\section{Quasi-static ion energy distribution under sinusoidal bias}

\subsection{Model and statement}

A wafer in a resist stripper is biased at angular frequency $\omega$, and the voltage across the sheath in front of it is
\begin{equation}
V(t)=V_1\,(1+\sin\omega t),\qquad V_1>0 .
\label{eq:wave}
\end{equation}
$V$ is the potential of the sheath edge minus that of the wafer, so it accelerates positive ions towards the wafer. The ions are O$_2^+$ with charge $e$ and mass $M$. They enter the sheath with zero kinetic energy, cross it without collisions, and reach the wafer with a flux $\Gamma$ that is constant in time.

The crossing time $\tau$ is taken to be much shorter than the period $2\pi/\omega$. In this quasi-static limit the field is frozen while an ion crosses. Energy conservation then gives the energy of an ion that arrives at time $t$:
\begin{equation}
E(t)=eV(t)=\alpha\,(1+\sin\theta),\qquad \alpha=eV_1,\quad \theta=\omega t .
\label{eq:energy}
\end{equation}
Let $f(E)\,dE$ be the fraction of arriving ions with energy between $E$ and $E+dE$. This is a distribution per arriving ion, not per ion present in the sheath volume. The result to be derived is
\begin{equation}
f(E)=\frac{1}{\pi\sqrt{E\,(2\alpha-E)}},\qquad 0<E<2\alpha ,
\label{eq:result}
\end{equation}
with $f=0$ outside this interval, mean $eV_1$ and variance $(eV_1)^2/2$.

\subsection{Crossing time in the model stripper}

The short-crossing premise can be tested with a frozen Child sheath of thickness $s$. Let $\xi$ be the distance from the sheath edge divided by $s$. The potential drop from the edge to $\xi$ is $V\xi^{4/3}$, so the ion speed is $\sqrt{2e/M}\,V^{1/2}\xi^{2/3}$. With ion current density $J=e\Gamma$ and no electrons in the sheath, Poisson's equation fixes the thickness:
\begin{equation}
s^2=\frac{4\varepsilon_0}{9J}\sqrt{\frac{2e}{M}}\;V^{3/2}.
\label{eq:child}
\end{equation}
The crossing time follows by integrating the inverse speed:
\begin{equation}
\tau=\sqrt{\frac{M}{2e}}\,\frac{s}{\sqrt{V}}\int_0^1\xi^{-2/3}\,d\xi
=3\sqrt{\frac{M}{2e}}\,\frac{s}{\sqrt{V}}
=2\sqrt{\frac{\varepsilon_0}{J}}\left(\frac{MV}{2e}\right)^{1/4}.
\label{eq:tau}
\end{equation}
At fixed $J$ this time grows with $V$, so its largest value in the cycle belongs to the voltage maximum, $\sin\omega t=1$.

Take a bias frequency of 200 kHz, $V_1=$ 50 V, an ion mass of 32 amu and an assumed ion current density of 50 A/m$^2$. At the voltage maximum the model sheath is 0.440 mm thick and the crossing takes 53.7 ns, while the period is 5 $\mu$s. Since $|dV/dt|\le\omega V_1$, the voltage changes during one such crossing by at most $\omega\tau V_1$, with $\omega\tau=$ 0.0675. The change is thus less than a tenth of $V_1$, and the frozen-field limit is applied on this basis.

\subsection{First derivation: counting arrival phases}

Because the flux is constant, equal time intervals deliver equal numbers of ions. The arrival phase $\theta$ is therefore distributed uniformly over one period, with density $1/(2\pi)$. Choose the period $-\pi/2\le\theta<3\pi/2$. The energy \eqref{eq:energy} rises from $0$ to $2\alpha$ on the first half of this interval and falls from $2\alpha$ to $0$ on the second half.

For an energy $E$ with $0<E<2\alpha$, the rising half contains one phase at which the arriving ions have this energy,
\begin{equation}
\theta_1=\arcsin\!\left(\frac{E}{\alpha}-1\right),
\end{equation}
and the falling half contains one, $\theta_2=\pi-\theta_1$. Ions with energy at most $E$ arrive for $-\pi/2\le\theta\le\theta_1$ and for $\pi-\theta_1\le\theta<3\pi/2$. Each of these intervals has length $\theta_1+\pi/2$. Dividing their total length by $2\pi$ gives the cumulative distribution
\begin{equation}
P(E)=\frac{2(\theta_1+\pi/2)}{2\pi}
=\frac12+\frac1\pi\arcsin\!\left(\frac{E}{\alpha}-1\right).
\label{eq:cum}
\end{equation}
It runs continuously from $P(0)=0$ to $P(2\alpha)=1$. The distribution is therefore normalised, and no finite fraction of the ions sits at a single energy.

The density is the derivative of $P$:
\begin{equation}
f(E)=\frac{dP}{dE}
=\frac{1}{\pi\alpha}\,\frac{1}{\sqrt{1-(E/\alpha-1)^2}}
=\frac{1}{\pi\sqrt{\alpha^2-(E-\alpha)^2}} .
\end{equation}
Expanding the square gives $\alpha^2-(E-\alpha)^2=E(2\alpha-E)$, which is \eqref{eq:result}. The same expression arises as a sum over the two phases. Each contributes $1/(2\pi|dE/d\theta|)$ with $|dE/d\theta|=\alpha|\cos\theta|=\sqrt{E(2\alpha-E)}$, and the two equal contributions turn the factor $1/(2\pi)$ into $1/\pi$.

For the moments put $\eta=E-\alpha$, so that the density in $\eta$ is $1/(\pi\sqrt{\alpha^2-\eta^2})$ on $-\alpha<\eta<\alpha$. It is even in $\eta$. Hence $\langle\eta\rangle=0$ and
\begin{equation}
\langle E\rangle=\alpha=eV_1 .
\end{equation}
The variance follows from the derivative
\begin{equation}
\frac{d}{d\eta}\left[\eta\sqrt{\alpha^2-\eta^2}\right]=\frac{\alpha^2-2\eta^2}{\sqrt{\alpha^2-\eta^2}} .
\label{eq:parts}
\end{equation}
The bracket vanishes at $\eta=\pm\alpha$, so the integral of the right-hand side over $-\alpha<\eta<\alpha$ is zero. Division by $\pi$ and use of the normalisation give
\begin{equation}
0=\alpha^2-2\langle\eta^2\rangle,\qquad
\langle\eta^2\rangle=\frac{\alpha^2}{2}=\frac{(eV_1)^2}{2}.
\end{equation}

The cumulative form \eqref{eq:cum} gives the share of ions in any energy window. For the model stripper the energies extend from 0 to 100 eV. The lowest 10 eV of this range receive a fraction 0.205 of the ions. By the symmetry $f(E)=f(2\alpha-E)$ the highest 10 eV receive the same fraction. A window of equal width centred on the mean receives
\begin{equation}
P(\alpha+w/2)-P(\alpha-w/2)=\frac2\pi\arcsin\frac{w}{2\alpha},
\end{equation}
where $w$ is the width of the window. With $w=$ 10 eV this is 0.0638, less than one third of the share of either end window. The voltage is stationary at its turning points, so the ions accumulate at the two ends of the energy range.

Across either end window the cumulative distribution $P(E)$ rises more than three times as much as across the central window of the same width, as the plot for $V_1=$ 50 V shows. The vertical lines mark the inner edges of the two end windows and both edges of the central one, each window being 10 eV wide. The rise of the curve across a window is the share of ions in it.

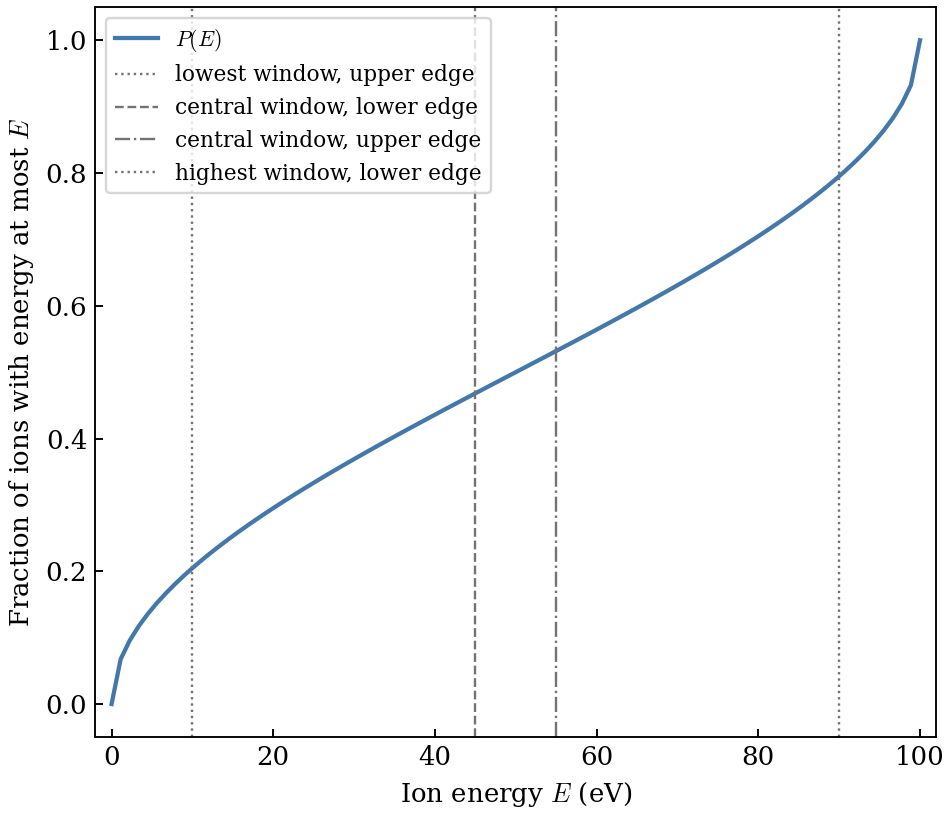

\subsection{Second derivation: moments and their generating function}

This route computes the time averages of all powers of the energy and reconstructs the distribution from them. It neither solves $E(\theta)=E$ for the phase nor differentiates the waveform.

With $\varphi=(\theta-\pi/2)/2$ the energy becomes
\begin{equation}
E=\alpha\left[1+\cos(\theta-\pi/2)\right]=2\alpha\cos^2\varphi .
\end{equation}
One period in $\theta$ is an interval of length $\pi$ in $\varphi$. For constant flux the average over arriving ions equals the time average, so the $n$th moment is
\begin{equation}
m_n=\langle E^n\rangle=(2\alpha)^n\,\frac1\pi\int_0^\pi\cos^{2n}\varphi\,d\varphi .
\end{equation}
The binomial theorem gives
\begin{equation}
\cos^{2n}\varphi=\frac{1}{4^n}\sum_{k=0}^{2n}\binom{2n}{k}e^{2i(n-k)\varphi}.
\end{equation}
Over an interval of length $\pi$ each term with $k\ne n$ averages to zero, and the term $k=n$ remains. Therefore
\begin{equation}
m_n=\left(\frac{\alpha}{2}\right)^n\binom{2n}{n}.
\label{eq:moments}
\end{equation}
The first values are $m_0=1$, $m_1=\alpha$ and $m_2=3\alpha^2/2$. The mean is thus $eV_1$, and the variance is $m_2-m_1^2=\alpha^2/2=(eV_1)^2/2$, before any density has been found.

To recover the distribution, define for complex $z$ outside the interval $[0,2\alpha]$
\begin{equation}
G(z)=\left\langle\frac{1}{z-E}\right\rangle .
\end{equation}
For $|z|>2\alpha$ the geometric series in $E/z$ converges uniformly over the period, because $0\le E\le2\alpha$. Averaging it term by term and using \eqref{eq:moments} gives
\begin{equation}
G(z)=\frac1z\sum_{n=0}^\infty\binom{2n}{n}\left(\frac{\alpha}{2z}\right)^n .
\end{equation}
The binomial series $\sum_n\binom{2n}{n}x^n=(1-4x)^{-1/2}$, valid for $|x|<1/4$, sums this to
\begin{equation}
G(z)=\frac{1}{z\sqrt{1-2\alpha/z}} .
\label{eq:G}
\end{equation}
The square root is the principal one. Its argument is a negative real number or zero when $1-2\alpha/z=-q$ with $q\ge0$, that is, when $z=2\alpha/(1+q)$, and these points lie in $(0,2\alpha]$. Hence the right-hand side of \eqref{eq:G} is analytic outside $[0,2\alpha]$. So is the average that defines $G$, and by analytic continuation \eqref{eq:G} holds throughout that region.

The distribution is read from $G$ just above the real axis. For real $E$ and $\epsilon>0$,
\begin{equation}
-\frac1\pi\,\mathrm{Im}\,G(E+i\epsilon)
=\left\langle\frac1\pi\,\frac{\epsilon}{(E-E')^2+\epsilon^2}\right\rangle ,
\end{equation}
where the average is over the ion energy $E'$. The kernel has unit area and concentrates at $E'=E$ as $\epsilon\to0$. By the Stieltjes inversion theorem, on any open interval to which $G$ extends continuously from above, the distribution has the density
\begin{equation}
f(E)=-\frac1\pi\lim_{\epsilon\to0^+}\mathrm{Im}\,G(E+i\epsilon).
\label{eq:inv}
\end{equation}

For $0<E<2\alpha$ the argument of the square root tends to $-(2\alpha-E)/E$ from above the negative real axis. Its principal root tends to $+i\sqrt{(2\alpha-E)/E}$, so
\begin{equation}
\lim_{\epsilon\to0^+}G(E+i\epsilon)
=\frac{1}{iE\sqrt{(2\alpha-E)/E}}
=-\frac{i}{\sqrt{E(2\alpha-E)}} .
\end{equation}
Inserted into \eqref{eq:inv}, this gives
\begin{equation}
f(E)=\frac{1}{\pi\sqrt{E(2\alpha-E)}} ,
\end{equation}
which is \eqref{eq:result}. For $E<0$ and for $E>2\alpha$ the limit of $G$ is real, and $f=0$.

The two end points need a separate test, since a finite fraction of ions at one energy $E_0$ would equal $\lim_{\epsilon\to0^+}i\epsilon\,G(E_0+i\epsilon)$. At $E_0=0$ this quantity is $(1+2i\alpha/\epsilon)^{-1/2}$, and at $E_0=2\alpha$ it is $[i\epsilon/(2\alpha+i\epsilon)]^{1/2}$. Both tend to zero, so the density accounts for all ions.

For the model stripper the mean energy is 50 eV and the standard deviation is 35.4 eV. Their ratio, $1/\sqrt2$, does not contain $V_1$. Within the model, a change of bias amplitude rescales the energy axis and leaves the relative width unchanged.

\subsection{What each route assumes}

Both routes rest on the same physical premises: singly charged ions, zero entry energy, no collisions in the sheath, a voltage frozen during each crossing, constant flux at the wafer, and the waveform \eqref{eq:wave}. The frozen voltage and the energy premises enter through \eqref{eq:energy}. The constant flux enters through the uniform weight of the arrival phase. If all ions entered with the same energy $E_0$ instead of zero, \eqref{eq:energy} would gain the constant $E_0$; the distribution would shift by $E_0$ and its variance would stay the same.

The first route assumes in addition that the period can be divided into intervals on which the energy is monotonic and differentiable, with non-zero slope inside each interval. The sine meets this condition with two intervals. The route needs the inverse function on each interval, and it obtains the density before the moments.

The second route does not need monotonic intervals or an inverse function. It assumes that the energies are bounded, so that the moment series converges for large $|z|$, and that this series can be summed and continued to the real axis. It also uses the Stieltjes inversion theorem. The moments come first, and the density follows from their generating function.